# Channels of a one-atom Nb contact from conductance and noise

**Student:** I have two readings: $g=G/G_0=2.65\pm0.03$, with $G_0=2e^2/h$, and Fano factor $F=0.42\pm0.01$. They can't give every transmission.

**Lecturer:** They can within a model. The readings are made up for this exercise and rounded; their standard errors are independent. Assume zero temperature, small bias, spin-degenerate mean-field levels, energy-independent widths and no direct lead-to-lead coupling.

**Student:** Nb gets one $s$ and five $d$ orbitals. So six channels?

**Lecturer:** At most six. On the atom, $t=\Gamma_R^{1/2}\mathcal G\,\Gamma_L^{1/2}$, where $\mathcal G$ is the retarded Green function, so $tt^\dagger$ has no more non-zero eigenvalues than the rank of either $\Gamma$. Assume that $s$ and $d_{z^2}$ couple to both leads through the same combination, $\sigma$. The orthogonal combination is uncoupled, unmixed with $\sigma$ and empty. The rank is then five.

**Student:** That still leaves five unknowns.

**Lecturer:** Assume that the five coupled orbitals don't mix and share one ratio $a=\Gamma_L/\Gamma_R\ge1$, labelling the stronger side $L$. With full width $\Gamma=\Gamma_L+\Gamma_R$, an orbital at $\varepsilon$ has

$$T=\frac{\Gamma_L\Gamma_R}{(E_F-\varepsilon)^2+\Gamma^2/4},\qquad n=1+\frac2\pi\arctan\frac{2(E_F-\varepsilon)}{\Gamma}.$$

Eliminating $\varepsilon$ gives

$$T=A\cos^2\frac{\pi(n-1)}2,\qquad A=\frac{4\Gamma_L\Gamma_R}{(\Gamma_L+\Gamma_R)^2}=\frac{4a}{(1+a)^2}.$$

For an atom with one $s$ orbital and one electron, neutrality sets $n=1$, hence $\varepsilon=E_F$ and $T=A$.

**Student:** Here neutrality fixes only the total.

**Lecturer:** Yes, so assume that $\sigma$ holds one electron. The other orbitals form two degenerate pairs, with occupations $n_1$ and $n_2$ per orbital. Five valence electrons require $1+2n_1+2n_2=5$, so the occupations are $1\pm\delta$. The cosine is even: all four orbitals transmit $T_d=A\cos^2(\pi\delta/2)$.

**Student:** Two unknowns, then, but a quadratic has two roots.

**Lecturer:** Write $D=A-T_d$. From $g=A+4T_d$ and $g(1-F)=A^2+4T_d^2$,

$$D^2=\frac54\left[g(1-F)-\frac{g^2}5\right],\quad A=\frac{g+4D}5,\quad T_d=\frac{g-D}5.$$

Since $T_d\le A$, we take $D\ge0$. Then, with $u=\sqrt{1-A}$ and $r=T_d/A$,

$$a=\frac{1+u}{1-u},\qquad \delta=\frac2\pi\arccos\sqrt r.$$

**Student:** My conductance is good to 1.1 %. Surely $A$ is too?

**Lecturer:** Differentiate:

$$dD=\frac5{8D}\left[\left(1-F-\frac{2g}5\right)dg-g\,dF\right],$$

$$dA=\frac{dg+4\,dD}5,\qquad dT_d=\frac{dg-dD}5,$$

$$da=-\frac{dA}{u(1-u)^2},\qquad d\delta=-\frac{dT_d-r\,dA}{\pi A\sqrt{r(1-r)}}.$$

For each result $q$, collect the coefficients of $dg$ and $dF$ before squaring:

$$\sigma_q^2=(\partial_gq\,\sigma_g)^2+(\partial_Fq\,\sigma_F)^2.$$

The relative error of $A$ is 4.0 %, and the noise reading contributes more of it than the conductance.

$F$ runs along the horizontal axis of the plot, which shows $A$ and $T_d$ with $g=2.65$ held fixed. As $F$ rises, $A$ falls four times as steeply as $T_d$ rises, so an error in the noise reading shifts the single channel much more than each of the other four.

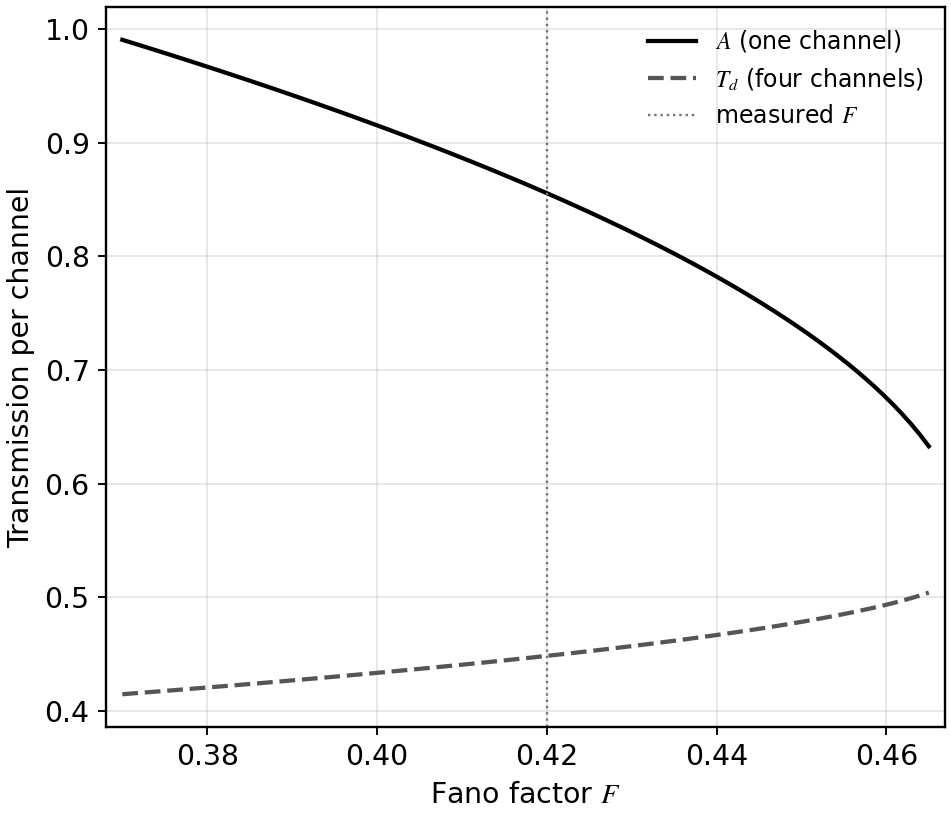

**Student:** And the answer?

**Lecturer:** For this model:

| Quantity | Value | Standard error |
|---|---|---|
| $A$ (one channel) | 0.856 | 0.035 |
| $T_d$ (four channels) | 0.449 | 0.013 |
| $a$ | 2.23 | 0.24 |
| $\delta$ | 0.485 | 0.022 |

All five channels are open. One pair lies below $E_F$ and the other above, each by 0.48 of its own width $\Gamma$; $g$ and $F$ don't tell which pair is lower.